\section*{Optical transmission of a buried metal bonding film}

\textbf{Lecturer:} A metal film fills $0<z<d$ between two bonded crystals. A plane wave meets it at normal incidence from $z<0$. Fields vary as $e^{-i\omega t}$, with $E$ along $x$ and $H$ along $y$. The crystals are nonmagnetic and transparent, with real indices $n_1$ in front and $n_2$ behind, and no wave returns from the far side of the second crystal. The film is nonmagnetic and homogeneous. It has a local conductivity $\sigma$, which may be complex with $\mathrm{Re}\,\sigma\ge 0$, and a real background permittivity $\varepsilon_b$ for the rest of its response. I write $k=\omega/c$ and $Z_0=\mu_0c$, and I use $h=Z_0H$, which has the unit of $E$.

\subsection*{Problem 1: Fields at the two faces}

Express $E(d)$ and $h(d)$ through $E(0)$ and $h(0)$ for a film of any thickness.

\textbf{Solution.}

\textbf{Lecturer:} Inside the film, Faraday's and Amp\`ere's laws read
\begin{equation}
\frac{dE}{dz}=i\omega\mu_0H,\qquad
\frac{dH}{dz}=-(\sigma-i\omega\varepsilon_0\varepsilon_b)E .
\end{equation}
With $\omega\mu_0=kZ_0$ and $Z_0\omega\varepsilon_0=k$ they become
\begin{equation}
\frac{dE}{dz}=ik\,h,\qquad \frac{dh}{dz}=ikN^2E,\qquad
N^2=\varepsilon_b+\frac{i\sigma}{\omega\varepsilon_0}.
\label{eq:N}
\end{equation}

\textbf{Student:} The current has vanished from the second equation. Where did it go?

\textbf{Lecturer:} Into $N^2$. Multiply out its second term: $ik\cdot i\sigma/(\omega\varepsilon_0)=-Z_0\sigma$, which is the conduction current again.

\textbf{Student:} Then $E''=-k^2N^2E$, so $E$ is a combination of $\cos(Nkz)$ and $\sin(Nkz)$. The starting values $E(0)$ and $E'(0)=ikh(0)$ fix the two coefficients.

\textbf{Lecturer:} Yes, and $h=E'/(ik)$ follows by differentiation. With $\delta=Nkd$,
\begin{equation}
\begin{pmatrix}E(d)\\h(d)\end{pmatrix}=
\begin{pmatrix}\cos\delta&\dfrac{i}{N}\sin\delta\\[4pt] iN\sin\delta&\cos\delta\end{pmatrix}
\begin{pmatrix}E(0)\\h(0)\end{pmatrix}.
\label{eq:M}
\end{equation}

\textbf{Student:} You never said which square root of $N^2$ you take.

\textbf{Lecturer:} Change $N$ to $-N$. Then $\delta$ changes sign too, and $\cos\delta$, $N\sin\delta$ and $(\sin\delta)/N$ all stay the same. Either root gives the same matrix.

\subsection*{Problem 2: Transmission amplitude of the film}

The incident field has amplitude 1 at $z=0$, the reflected field has amplitude $r$ at $z=0$, and the transmitted field has amplitude $t$ at $z=d$. Find $t$.

\textbf{Solution.}

\textbf{Lecturer:} In a crystal of index $n$ a forward wave has $h=nE$ and a backward wave has $h=-nE$. Hence
\begin{equation}
E(0)=1+r,\quad h(0)=n_1(1-r),\quad E(d)=t,\quad h(d)=n_2t .
\end{equation}

\textbf{Student:} You have matched $h$ at the metal faces as if it were continuous. Doesn't the current in the metal make it jump?

\textbf{Lecturer:} The conductivity is finite, so a layer of zero thickness at a face carries no current, and $h$ is continuous there. The change in $h$ builds up through the film, and the matrix contains it.

\textbf{Student:} Then I would rather go backwards, from $d$ to $0$, because everything at $d$ is proportional to $t$.

\textbf{Lecturer:} Good. The matrix in \eqref{eq:M} has determinant 1, so its inverse has the same diagonal and reversed signs off the diagonal:
\begin{equation}
1+r=t\left(\cos\delta-\frac{in_2}{N}\sin\delta\right),\qquad
n_1(1-r)=t\left(n_2\cos\delta-iN\sin\delta\right).
\label{eq:back}
\end{equation}
Multiply the first equation by $n_1$ and add the second. The reflected amplitude cancels, and
\begin{equation}
t=\frac{2n_1}{(n_1+n_2)\cos\delta-i\left(N+\dfrac{n_1n_2}{N}\right)\sin\delta}.
\label{eq:slab}
\end{equation}

\subsection*{Problem 3: The thin film as a conducting sheet}

Define the sheet conductance $G_s=\sigma d$. Reduce the amplitude for $|\delta|\ll1$, $n_1kd\ll1$, $n_2kd\ll1$ and $|\varepsilon_b|kd\ll n_1+n_2$.

\textbf{Solution.}

\textbf{Lecturer:} For small $|\delta|$ put $\cos\delta\to1$ and $\sin\delta\to\delta=Nkd$. The denominator of \eqref{eq:slab} becomes
\begin{equation}
n_1+n_2-iN^2kd-in_1n_2kd
=n_1+n_2+Z_0G_s-i(\varepsilon_b+n_1n_2)kd .
\end{equation}

\textbf{Student:} That looks selective. You call $kd$ small, yet you keep a term that is proportional to $kd$.

\textbf{Lecturer:} Look at what multiplies it. The conduction part of $N^2$ is $i\sigma/(\omega\varepsilon_0)=iZ_0\sigma/k$. The factor $k$ cancels, and $Z_0\sigma d$ remains. A small $kd$ puts no limit on the size of that product.

\textbf{Student:} And the last term? I accept that it is small beside $n_1+n_2$. But if $Z_0G_s$ cancelled most of $n_1+n_2$, the small term would matter.

\textbf{Lecturer:} It can't cancel. Write $g=Z_0G_s$. Since $\mathrm{Re}\,g\ge0$,
\begin{equation}
|n_1+n_2+g|^2=(n_1+n_2)^2+2(n_1+n_2)\,\mathrm{Re}\,g+|g|^2 ,
\end{equation}
so the modulus is at least as large as $n_1+n_2$ and at least as large as $|g|$. The $\varepsilon_b$ term is small by premise. The other one is small because $n_1n_2/(n_1+n_2)<n_1$ and $n_1kd\ll1$. The corrections to $\cos\delta$ and $(\sin\delta)/\delta$ are of relative order $|\delta|^2$. What remains is
\begin{equation}
t=\frac{2n_1}{n_1+n_2+Z_0G_s}.
\label{eq:t}
\end{equation}

\textbf{Student:} What about the reflected wave?

\textbf{Lecturer:} In the first equation of \eqref{eq:back} the bracket tends to 1, because $n_2kd\ll1$. So $1+r=t$, and
\begin{equation}
r=\frac{n_1-n_2-Z_0G_s}{n_1+n_2+Z_0G_s}.
\end{equation}
In this limit $E$ is the same on both sides of the film, while $H$ drops by $G_sE$, the current per unit width.

\subsection*{Problem 4: The power budget}

Find the fractions of the incident power that are transmitted, reflected and absorbed, and check that they add up to 1.

\textbf{Solution.}

\textbf{Student:} The transmitted fraction is $|t|^2$, surely?

\textbf{Lecturer:} That holds for equal indices. The mean power per area in a travelling wave is $\tfrac12\mathrm{Re}(EH^*)=n|E|^2/(2Z_0)$, so the index enters:
\begin{equation}
T=\frac{n_2}{n_1}|t|^2=\frac{4n_1n_2}{|n_1+n_2+Z_0G_s|^2}.
\label{eq:T}
\end{equation}
The reflected wave travels in the same crystal as the incident one, so
\begin{equation}
R=|r|^2=\frac{|n_1-n_2-Z_0G_s|^2}{|n_1+n_2+Z_0G_s|^2}.
\end{equation}

\textbf{Student:} And you get the absorbed part as $1-T-R$. Then the sum is no check at all.

\textbf{Lecturer:} So let us take it from Joule heating instead. The field in the film is $t$, and the heat per area is $\tfrac12\mathrm{Re}(G_s)|t|^2$. Divide by the incident power per area, $n_1/(2Z_0)$:
\begin{equation}
A=\frac{4n_1\,\mathrm{Re}(Z_0G_s)}{|n_1+n_2+Z_0G_s|^2}.
\end{equation}
Now add the three numerators, again with $g=Z_0G_s$:
\begin{equation}
4n_1n_2+(n_1-n_2)^2-2(n_1-n_2)\mathrm{Re}\,g+|g|^2+4n_1\mathrm{Re}\,g
=|n_1+n_2+g|^2 .
\end{equation}
Thus $T+R+A=1$.

\textbf{Student:} Does it matter which crystal I shine the light through first?

\textbf{Lecturer:} Exchange $n_1$ and $n_2$. $T$ stays the same, while $A$ is multiplied by $n_2/n_1$.

\subsection*{Problem 5: Which thickness blocks the wave?}

Let both crystals have index $n$ and let $\sigma$ be real, with $\sigma\gg\omega\varepsilon_0|\varepsilon_b|$. Find the thickness $d_q$ at which a thin film transmits one quarter of the power, and compare it with the skin depth.

\textbf{Solution.}

\textbf{Student:} Here is my real objection. A wave in a metal decays over the skin depth. If the film is much thinner than that, shouldn't nearly everything get through?

\textbf{Lecturer:} Let us compute both lengths. For this metal $k^2N^2=i\omega\mu_0\sigma$, hence
\begin{equation}
kN=\frac{1+i}{s},\qquad s=\sqrt{\frac{2}{\omega\mu_0\sigma}},
\end{equation}
and $s$ is the decay length of the amplitude. For the film, \eqref{eq:T} gives
\begin{equation}
T=\left(1+\frac{Z_0\sigma d}{2n}\right)^{-2}.
\end{equation}
This equals $\tfrac14$ when $Z_0\sigma d=2n$. Since $\omega\mu_0=kZ_0$, the skin depth gives $Z_0\sigma=2/(ks^2)$, and so
\begin{equation}
d_q=\frac{2n}{Z_0\sigma}=nks^2,\qquad \frac{d_q}{s}=nks .
\label{eq:dq}
\end{equation}

\textbf{Student:} So if $nks\ll1$, the film blocks three quarters of the power at a thickness far below the skin depth.

\textbf{Lecturer:} Yes. The condition $nks\ll1$ says that the skin depth is much shorter than the wavelength in the crystal divided by $2\pi$.

\textbf{Student:} But if the wave doesn't decay inside the film, where do the three quarters go?

\textbf{Lecturer:} Put $Z_0G_s=2n$ into the budget: $R=\tfrac14$ and $A=\tfrac12$. The derivative of $A=4ng/(2n+g)^2$ with respect to $g$ has the sign of $2n-g$, so one half is also the largest absorption that a real sheet conductance gives between equal crystals.

\subsection*{Problem 6: Silver between silicon wafers}

A silver film of 2 nm joins two silicon wafers. Find $T$, $R$ and $A$ at 1 THz, with all powers counted inside the silicon.

\textbf{Solution.}

\textbf{Lecturer:} For silicon I take the compiled static dielectric constant 11.7 (300 K, Ioffe Institute). The model assumes that this value holds at the given frequency and that the wafers are lossless. Then $n=\sqrt{\varepsilon}=$ 3.42.

\textbf{Student:} And the silver? You can't just use a bulk conductivity for so thin a film.

\textbf{Lecturer:} I assume the film's own values: a dc conductivity $\sigma_0$ of 0.02 S/nm, a relaxation time $\tau$ of 10 fs and a background permittivity $\varepsilon_b$ of 4. The results belong to this model film. The Drude law in our time convention gives
\begin{equation}
Z_0G_s=\frac{g_0}{1-i\omega\tau},\qquad g_0=Z_0\sigma_0d .
\end{equation}
The dc sheet conductance is 0.0400 S, so $g_0=$ 15.1, and $\omega\tau=$ 0.0628.

\textbf{Student:} So that is why the formula needs a modulus.

\textbf{Lecturer:} Yes. Separating real and imaginary parts, we have
\begin{equation}
T=\frac{4n^2}{\left(2n+\dfrac{g_0}{1+\omega^2\tau^2}\right)^2+\left(\dfrac{g_0\,\omega\tau}{1+\omega^2\tau^2}\right)^2}.
\end{equation}
The budget of the model film is:
\begin{center}
\begin{tabular}{lc}
transmitted, $T$ & 9.78 \% \\
reflected, $R$ & 47.3 \% \\
absorbed, $A$ & 42.9 \%
\end{tabular}
\end{center}

\textbf{Student:} Before I believe that, is this film thin in the sense of Problem 3?

\textbf{Lecturer:} Its $|\delta|$ is 0.0251, and both $nkd$ and $|\varepsilon_b|kd/(2n)$ are smaller than that. For a direct test, put the same parameters into \eqref{eq:slab}, which holds at any thickness. The transmitted power changes by 13 parts per million.

\textbf{Student:} And my skin depth?

\textbf{Lecturer:} With the dc conductivity, $s$ is 113 nm, which is 56 times the film thickness. The quarter-power thickness from \eqref{eq:dq} is 0.908 nm. The film is thicker than $d_q$ and thinner than $s$, and it transmits less than a quarter of the power.

Film thickness $d$ is varied in the plot, which shows $T$, $R$ and $A=1-T-R$ from \eqref{eq:back} and \eqref{eq:slab} for silver between silicon wafers. The frequency stays at 1 THz, and the film keeps $\sigma_0=$ 0.02 S/nm, $\tau=$ 10 fs and $\varepsilon_b=$ 4. The absorbed fraction peaks close to $d_q$, and well before the thickness reaches $s$ almost all the power is reflected.

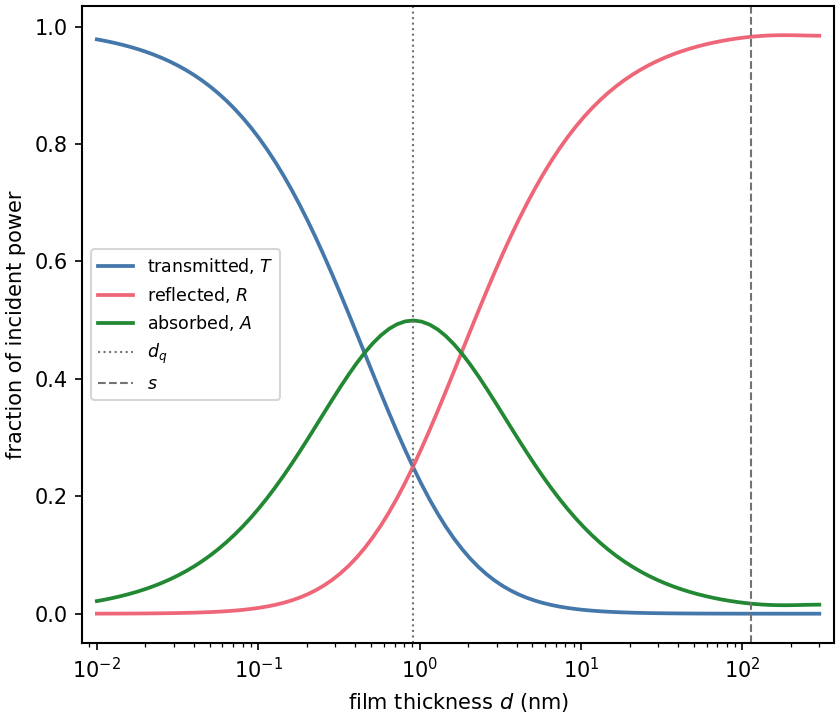

\textbf{Student:} One last try. If I double the thickness and keep the conductivity, does the transmitted power halve?

\textbf{Lecturer:} It falls further. Doubling $d$ doubles $g_0$, and the same formula gives 3.44 \%, which is less than half of the earlier value. The term $Z_0G_s$ adds to $2n$ in the denominator of the amplitude, and the transmitted power goes as the inverse square of the modulus of that sum.